# Where is the point-dipole formula good enough?

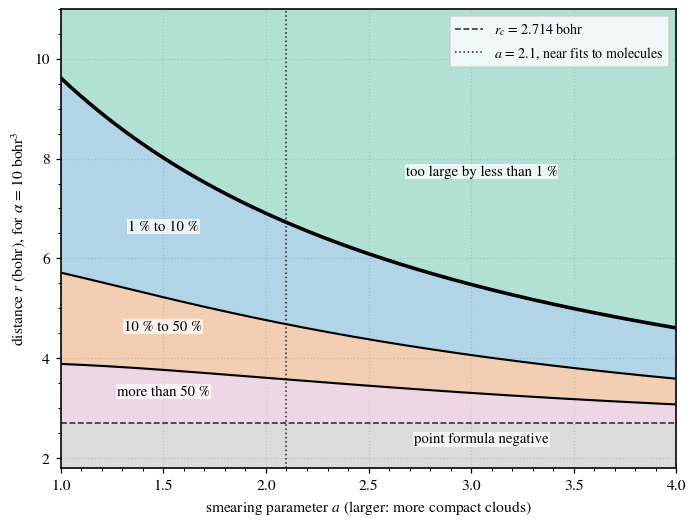

You took the dashed line as the lower limit of the formula's useful range. It marks only where the formula stops giving a negative answer. The limit for 1 % accuracy is the thick curve, much higher up.

The formula gives the polarizability, along the line joining them, of two identical sites, each of polarizability $\alpha$, a distance $r$ apart:

$$\alpha_\parallel=\frac{2\alpha}{1-2\alpha/r^3}.$$

The colours show how far this exceeds the result for the same model with each point dipole smeared into a cloud. They do not show errors against experiment.

Just above the dashed line the denominator is almost zero, so the point result is positive but enormous. Smearing weakens the coupling and keeps the polarizability moderate. That is why the worst positive results lie directly above the line.

**The range.** Go up the dotted line, $a=2.1$, to the thick curve. You meet it at about 6.7 bohr, and from there outward the formula is good to 1 %. If 10 % is enough for you, stop at the thin curve just below and read off your distance. For more diffuse clouds, move left: both limits rise.

For another $\alpha$ at the same $a$, all distances scale as $\alpha^{1/3}$. Since $10^{1/3}\approx2.15$, the 1 % condition at $a=2.1$ becomes

$$r\gtrsim3.1\,\alpha^{1/3}.$$

**Check which quantity you need to 1 %.** At 6.7 bohr, $2\alpha/r^3=20/301\approx0.066$, so the point formula gives $20/0.934\approx21.4$ bohr³. The smeared value is 1 % lower, about 21.2. Two isolated sites would give 20. The increase caused by their interaction is therefore 1.4 in one model and 1.2 in the other, a disagreement of roughly a sixth. If you want the total polarizability, the thick curve is your limit. If you want the interaction effect itself to 1 %, you must go farther out.